LAYER INVERSION OF A SILICIDE ON POLYSILICON: LIMITS AND SCALING

1. The model

In layer inversion a silicide film and the polysilicon beneath it change places. Silicon leaves the fine-grained polysilicon, crosses the silicide and joins coarser silicon grains on top, so the silicide descends toward the gate oxide. The inversion time is defined as the time needed to consume the fine-grained layer.

Five premises hold throughout.

(a) The silicide is a continuous slab of constant thickness h_s that keeps its phase and all of its metal. The polysilicon below it has the initial thickness h_Si.

(b) A continuous seed layer of coarse silicon covers the silicide at t = 0, so the clock starts after nucleation.

(c) Both silicon layers consist of square columnar grains, of side d₁ below and d₂ > d₁ above. They share the grain-boundary energy per area γ and the volume per atom Ω. Grain-boundary energy is the sole driving force.

(d) Both interfaces are flat, and each silicon layer has one uniform chemical potential. Transport is one-dimensional.

(e) The mobile silicon in the silicide is an ideal dilute solute of number density c and constant diffusivity D. In equilibrium with single-crystal silicon its density is c₀. The temperature T is uniform and constant, and k is Boltzmann's constant.

The coordinate z is fixed to the silicide lattice, with z = 0 at the lower interface and z = h_s at the upper one. Both interfaces are at rest in this frame, so the diffusion equation has no drift term.

The baseline adds four simplifications: a boundary energy per atom far below kT (x₁ ≪ 1 in the notation of Section 2), equilibrium at both interfaces, steady diffusion and constant grain sizes. Sections 5 to 8 remove them in that order, except that d₂ stays fixed throughout.

2. The baseline time

A square column of side d has the perimeter 4d and the cross section d². Each wall is shared by two grains, so the boundary area per volume is 2/d and the stored energy per atom is 2γΩ/d. Removing or adding atoms changes the height of the columns at fixed d. The chemical potentials, measured from single-crystal silicon, and their difference are therefore

μ₁ = 2γΩ/d₁,   μ₂ = 2γΩ/d₂,   Δμ = 2γΩ(1/d₁ − 1/d₂).   (1)

Define a capillary length ℓ and three pure numbers:

ℓ = 2γΩ/(kT),   x₁ = ℓ/d₁,   x₂ = ℓ/d₂,   r = d₁/d₂.   (2)

The ideal solute has μ = kT ln(c/c₀). Its densities in equilibrium with the two layers are thus c₁ = c₀ exp(x₁) and c₂ = c₀ exp(x₂), and we write Δc = c₁ − c₂. In steady diffusion the profile is linear, and Fick's law gives the flux of atoms

J = DΔc/h_s.   (3)

Each atom that crosses removes a volume Ω from the lower layer, so the silicide descends at the speed v = ΩJ. The steady-state inversion time is h_Si/v:

t_ss = h_s h_Si/(DΩΔc).   (4)

For x₁ ≪ 1 the exponentials can be linearised, which gives Δc = c₀Δμ/(kT) and the baseline time

t₀ = kT h_s h_Si/(D c₀ Ω Δμ) = h_s h_Si d₁/[D c₀ Ω ℓ (1 − r)].   (5)

The thickness h_s sets the resistance to transport, and h_Si sets the amount to be moved. D and c₀ enter as a product, so a value of t₀ does not determine them separately.

3. Dimensional analysis

The problem so far contains ten quantities: t, h_s, h_Si, d₁, d₂, γ, Ω, kT, D and c₀. With atoms counted as pure numbers, they involve the three dimensions length, time and energy. Buckingham's theorem then gives seven independent groups, which can be chosen as

Dt/h_s²,   h_Si/h_s,   c₀Ω,   x₁,   r,   h_s/d₁,   Ω/h_s³.

Two conclusions follow from dimensions alone. No input other than D contains time, so t is proportional to 1/D. No inputs other than γ and kT contain energy, so these two enter as a ratio. The remaining structure comes from the model, since equation (4) reads

D t_ss/h_s² = (h_Si/h_s)/{c₀Ω [exp(x₁) − exp(r x₁)]}.   (6)

The last two groups of the list are absent from equation (6). The inversion time is the diffusion time t_D = h_s²/D multiplied by a thickness ratio and divided by the small number ΩΔc.

If h_s, h_Si, d₁ and d₂ are all multiplied by λ at fixed material parameters, equation (5) multiplies t₀ by λ³. Halving every length of the stack makes the baseline inversion 8 times faster.

4. Numbers for thin NiSi on a thick gate

Take a model of a NiSi film with h_s = 20 nm on h_Si = 150 nm of polysilicon, held at T = 900 K. The following parameters are assumed:

grain sizes: d₁ = 50 nm and d₂ = 500 nm
boundary energy: γ = 0.5 J/m²
atomic volume: Ω = 0.02 nm³
diffusivity of mobile silicon: D = 10⁻⁹ cm²/s
density of mobile silicon: c₀ = 10²⁰ cm⁻³

All numbers below belong to this model and are not measured properties of NiSi.

The capillary length is ℓ = 1.61 nm. The driving force is Δμ = 2.25 meV, against kT = 77.6 meV. The groups are x₁ = 0.0322, r = 0.10 and c₀Ω = 0.0020. Equation (5) gives

t₀ = 518 s,

which corresponds to a descent at 0.290 nm/s. The diffusion time is t_D = 0.0040 s.

5. Grain sizes and driving force

Strength of the driving force. Let u = x₁ − x₂ = Δμ/(kT), and let x̄ = (x₁ + x₂)/2. Dividing equation (4) by equation (5) gives

t_ss/t₀ = u/[exp(x₁) − exp(x₂)] = exp(−x̄) (u/2)/sinh(u/2).   (7)

This ratio is the reciprocal of the mean of exp(x) between x₂ and x₁. It is therefore less than 1, and linearisation overestimates the time.

For coarse grains, x₁ ≪ 1, the two factors expand as exp(−x̄) = 1 − x̄ + … and (u/2)/sinh(u/2) = 1 − u²/24 + …, so

t_ss ≈ t₀(1 − x̄).

The first-order correction comes from the raised mean density of mobile silicon. If c₀ in equation (5) is replaced by c₀ exp(x̄), the density at the mean chemical potential, that correction is absorbed. The condition Δμ ≪ kT is then sufficient, and the remaining relative correction is −u²/24.

For fine grains with u ≫ 1, expanding equation (7) in exp(−u) gives

t_ss ≈ t₀ u exp(−x₁) [1 + exp(−u)].

Premise (e) restricts this branch to c₀Ω exp(x₁) ≪ 1. For small r the change from a power law in d₁ to an exponential lies near x₁ = 1, that is, near d₁ = ℓ.

In the model, equation (7) gives t_ss/t₀ = 0.9824, and the first-order form gives 0.9823. At the same r, the grains would have to shrink to d₁ = 8.50 nm for t_ss to fall 10 % below t₀.

Contrast between the grain sizes. Let t_∞ be the value of t₀ for d₂ → ∞ at fixed d₁. Equation (5) becomes

t₀ = t_∞/(1 − r).   (8)

For r ≪ 1 this is t_∞(1 + r + …), and the fine grains control the time. For nearly equal grains put δ = (d₂ − d₁)/d₁. Then t₀ = (t_∞/δ)(1 + δ), which diverges as 1/δ with the relative correction δ. The asymptotes t_∞ and t_∞/δ meet at δ = 1, where d₂ = 2d₁ and r = 1/2.

The logarithmic sensitivities follow by differentiation:

∂ln t₀/∂ln d₁ = 1/(1 − r),   ∂ln t₀/∂ln d₂ = −r/(1 − r).

The model has t_∞ = 466 s and sensitivities of 1.11 and −0.111.

6. Silicide thickness

Equation (5) sends the time to zero as h_s → 0, because it assigns no resistance to the interfaces. Now let each interface pass a flux proportional to its departure from equilibrium, with the same coefficient κ, a velocity. In the steady state the same flux crosses three steps in series:

J = κ[c₁ − c(0)] = (D/h_s)[c(0) − c(h_s)] = κ[c(h_s) − c₂].

Adding the three density drops gives Δc = J(h_s/D + 2/κ). The interfaces thus act as an extra thickness h* = 2D/κ of silicide. For x₁ ≪ 1 the time becomes

t_i = t₀(1 + B),   B = h*/h_s = 2D/(κh_s).   (9)

The new parameter κ has added one group, B. Without the condition x₁ ≪ 1, the same factor 1 + B multiplies t_ss.

A thick silicide, h_s ≫ h*, is limited by diffusion, and the relative correction to t₀ is B. A thin silicide, h_s ≪ h*, is limited by its interfaces. Rearranging equation (9) for that case gives

t_i = t_min(1 + h_s/h*),   t_min = 2kT h_Si/(κ c₀ Ω Δμ).   (10)

The floor t_min contains neither D nor h_s, and it scales as λ² when all lengths are multiplied by λ. The local exponent n = ∂ln t_i/∂ln h_s = 1/(1 + B) rises from 0 to 1 with increasing thickness. It equals 1/2 at the crossover h_s = h*.

An assumed κ = 0.005 cm/s gives h* = 4.0 nm and t_min = 104 s. The model film has B = 0.20 and t_i = 621 s. At fixed h_Si the thickness dependence is:

h_s (nm) ; t₀ (s) ; t_i (s) ; n
2 ; 51.8 ; 155 ; 0.33
4 ; 104 ; 207 ; 0.50
10 ; 259 ; 362 ; 0.71
30 ; 777 ; 880 ; 0.88

If the silicide is formed from the gate itself, the two thicknesses are linked. Let H be the deposited silicon thickness, and let η be the silicon thickness consumed per unit thickness of silicide. Then h_Si = H − ηh_s, and

t_i ∝ (h_s + h*)(H − ηh_s).

For a thin silicide the consumption gives the relative correction −ηh_s/H. For H > ηh*, setting the derivative to zero locates a maximum of the time at h_s = (H/η − h*)/2. Beyond it, the loss of silicon to be moved outweighs the added resistance.

With an assumed η = 0.8, the model stack corresponds to H = 166 nm. The maximum lies at h_s = 102 nm, where t_i = 1540 s. The model film is on the rising side, so thickening it delays inversion.

7. Thin polysilicon: the diffusion transient

A silicide that starts at the density c₂ must take up the extra silicon stored in the linear profile before diffusion is steady. To find the effect of this, return to equilibrium interfaces and let the slab start at the uniform density c₂. At t = 0 the lower face is set to c₁. With τ = t/t_D, the Fourier-series solution of the diffusion equation is

c = c₂ + Δc [1 − z/h_s − (2/π) Σ (1/m) sin(mπz/h_s) exp(−m²π²τ)],

where all sums run over m = 1, 2, 3, … The flux entering at z = 0 is

J = (DΔc/h_s) [1 + 2 Σ exp(−m²π²τ)].   (11)

Integrating over time and using Σ 1/m² = π²/6 gives the number of atoms dissolved per area as Δc h_s F(τ), with

F(τ) = τ + 1/3 − (2/π²) Σ (1/m²) exp(−m²π²τ).

The polysilicon is consumed when this number reaches h_Si/Ω, that is, when

F(τ) = 1/S,   S = ΩΔc h_s/h_Si = t_D/t_ss.   (12)

The storage number S is a combination of the groups of Section 3. For S ≪ 1 the root lies at large τ, where the sum decays exponentially. Then τ = 1/S − 1/3, or

t ≈ t_ss(1 − S/3).

The correction is negative because the initial gradient at the lower face is steeper than the steady one.

For S ≫ 1 the root lies at small τ. The Poisson summation formula turns the bracket of equation (11) into [1 + 2 Σ exp(−m²/τ)]/√(πτ). Integrating its first two terms, the second to leading order in τ, gives F ≈ 2√(τ/π) [1 + τ exp(−1/τ)]. With τ₀ = π/(4S²), equation (12) then has the solution τ ≈ τ₀[1 − 2τ₀ exp(−1/τ₀)]. The leading term is

t ≈ π t_ss/(4S) = π h_Si²/[4D(ΩΔc)²].   (13)

In this regime the polysilicon dissolves into the silicide before the diffusion front reaches the top. The time is quadratic in h_Si and independent of h_s.

The two asymptotes meet at S = π/4, where h_Si = (4/π)ΩΔc h_s. The model has S = 7.86 × 10⁻⁶, and its crossover thickness is 0.00150 nm. This is smaller than the atomic spacing Ω^(1/3) = 0.271 nm, so any gate at least one atomic layer thick lies on the steady side of the crossover.

8. Thick polysilicon: competition with grain growth

A thicker gate takes longer to invert, which gives its own grains more time to coarsen and lowers the driving force. Take as a premise the parabolic growth law d₁(t)² = d₁² + Kt, with a constant K. From here on d₁ and r denote initial values. Take x₁ ≪ 1, and keep d₂ fixed and the flux steady at each instant.

Define the growth time t_g, the group G added by K, and the relative growth w:

t_g = d₁²/K,   G = t_i/t_g,   w = d₁(t)/d₁ − 1.

The growth law becomes t = t_g(2w + w²). Let s be the consumed thickness. Its initial rate of increase is h_Si/t_i, and the rate falls in proportion to Δμ:

ds/dt = (h_Si/t_i) [1/(1 + w) − r]/(1 − r).

Substituting dt = 2t_g(1 + w) dw and integrating from w = 0 gives

s/h_Si = (2w − w²/G_c)/G,   G_c = (1 − r)/r.   (14)

The right side has its maximum G_c/G at w = G_c, where the lower grains have reached the size d₂ and the driving force vanishes. For G > G_c the descent therefore stops after the fraction G_c/G of the gate has been consumed. For G ≤ G_c inversion is completed at the smaller root of s = h_Si:

w = G/[1 + √(1 − G/G_c)],   t = t_g(2w + w²).   (15)

Slow growth. For small G the root is w ≈ G/2 + G²/(8G_c). Since 1 + 1/G_c = 1/(1 − r), the time is

t ≈ t_i {1 + G/[4(1 − r)]}.   (16)

Very coarse top grains. For r → 0 the threshold G_c goes to infinity and w = G/2, so t = t_i(1 + G/4). The crossover is at G = 4. For G ≫ 4 the time approaches t_i²/(4t_g), with the relative correction 4/G. It then grows as h_Si²(h_s + h*)², and it no longer depends on the initial grain size, because t_i² and t_g both scale as d₁². At finite r this regime requires 4 ≪ G ≪ G_c.

Approach to the stop. Put ε = 1 − G/G_c, so that w = G_c(1 − √ε). For small ε, equation (15) gives

t ≈ t_g(1/r² − 1) [1 − 2√ε/(1 + r)].

The time thus stays finite at the threshold, and it approaches its limit with a square-root singularity.

With an assumed K = 2 nm²/s, the model has t_g = 1250 s, G = 0.497 and G_c = 9.0. Equation (15) gives t = 710 s, and the first-order form (16) gives 707 s. The threshold G_c is less than three times the crossover value 4, so the model has no wide quadratic regime.

Equation (15) gives the delay caused by grain growth, plotted here as t/t_i against G at fixed r = 0.10 up to the threshold G_c = 9.0, together with the first-order form (16) and the line 1 + G/4 for r → 0. The three curves nearly coincide at the model's G = 0.497. At larger G the full result rises above both lines as the lower grains approach the size d₂, and it reaches the finite limit t/t_i = (1 + r)/r = 11 with a vertical tangent at the threshold.

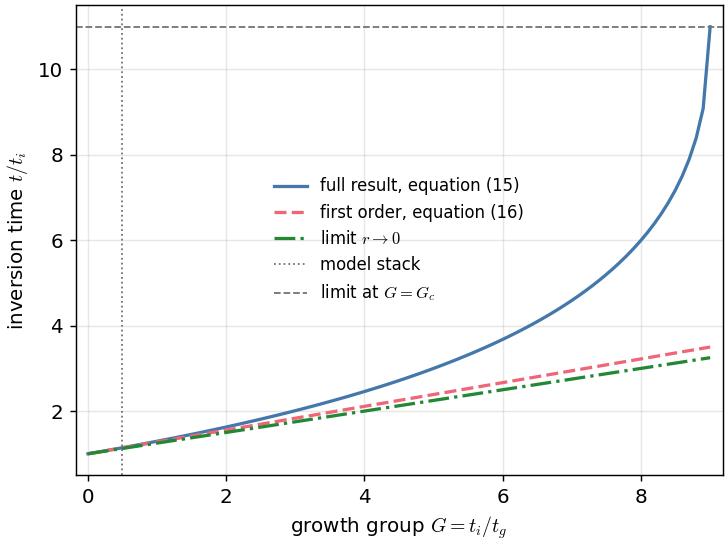

Because G is proportional to h_Si, the greatest depth that the silicide can reach, h_Si G_c/G, is independent of the gate thickness. Here it is 2720 nm. It falls to the model's gate thickness at K = 36.2 nm²/s. Three larger assumed growth constants show the passage through the threshold:

K (nm²/s) ; G ; outcome
10 ; 2.49 ; complete after 1120 s
30 ; 7.46 ; complete after 3190 s
100 ; 24.9 ; stops at a depth of 54.3 nm

9. Temperature

Hold γ, Ω and the grain sizes fixed. Let c₀, D and κ follow Arrhenius laws with the energies E_sol, E_D and E_κ, and write β = 1/(kT). Equations (5) and (9) then give

t₀ ∝ (1/β) exp[β(E_sol + E_D)],   B ∝ exp[β(E_κ − E_D)].

The apparent activation energy, defined as the slope of ln t_i against β, is

E_app = E_sol + (E_D + B E_κ)/(1 + B) − kT.   (17)

The term −kT comes from the factor kT in equation (5). The two limits of equation (17) are

E_app ≈ E_sol + E_D − kT + B(E_κ − E_D)   for B ≪ 1,

E_app ≈ E_sol + E_κ − kT − (E_κ − E_D)/B   for B ≫ 1.

For E_κ > E_D, cooling increases B and moves the film toward interface control. If B has the value B_ref at T_ref, the crossover B = 1 lies at the temperature T_x given by

1/(kT_x) = 1/(kT_ref) − ln(B_ref)/(E_κ − E_D).   (18)

Assume E_sol = 0.5 eV, E_D = 1.2 eV and E_κ = 1.5 eV, with the earlier values of c₀, D and κ holding at T_ref = 900 K. Then T_x = 636 K, and the model gives:

T (K) ; B ; t_i (s) ; E_app (eV)
800 ; 0.324 ; 9440 ; 1.70
900 ; 0.200 ; 621 ; 1.67
950 ; 0.163 ; 201 ; 1.66

All three temperatures are above T_x, so diffusion supplies the larger part of the resistance at each of them.

10. Range of the baseline law

Under premises (a) to (e), at fixed d₂ and for a silicide that starts at the density c₂, equation (5) gives the inversion time when x₁, B, S and G/(1 − r) are all small compared with 1. For the model stack at 900 K, the four corrections in order of decreasing size are:

effect ; group ; crossover ; relative change of the time
interface resistance ; B = 0.20 ; B = 1 ; +20 % of t₀
grain growth ; G = 0.497 ; G = 4 for r → 0, stop above G_c ; +14 % of t_i
nonlinear driving force ; x₁ = 0.0322 ; x₁ near 1 ; −1.8 % of t₀
diffusion transient ; S = 7.86 × 10⁻⁶ ; S = π/4 ; −2.6 × 10⁻⁴ % of t_ss

The model stack lies on the baseline side of all four crossovers. Its two largest corrections both delay inversion, and together they raise the time from 518 s to 710 s.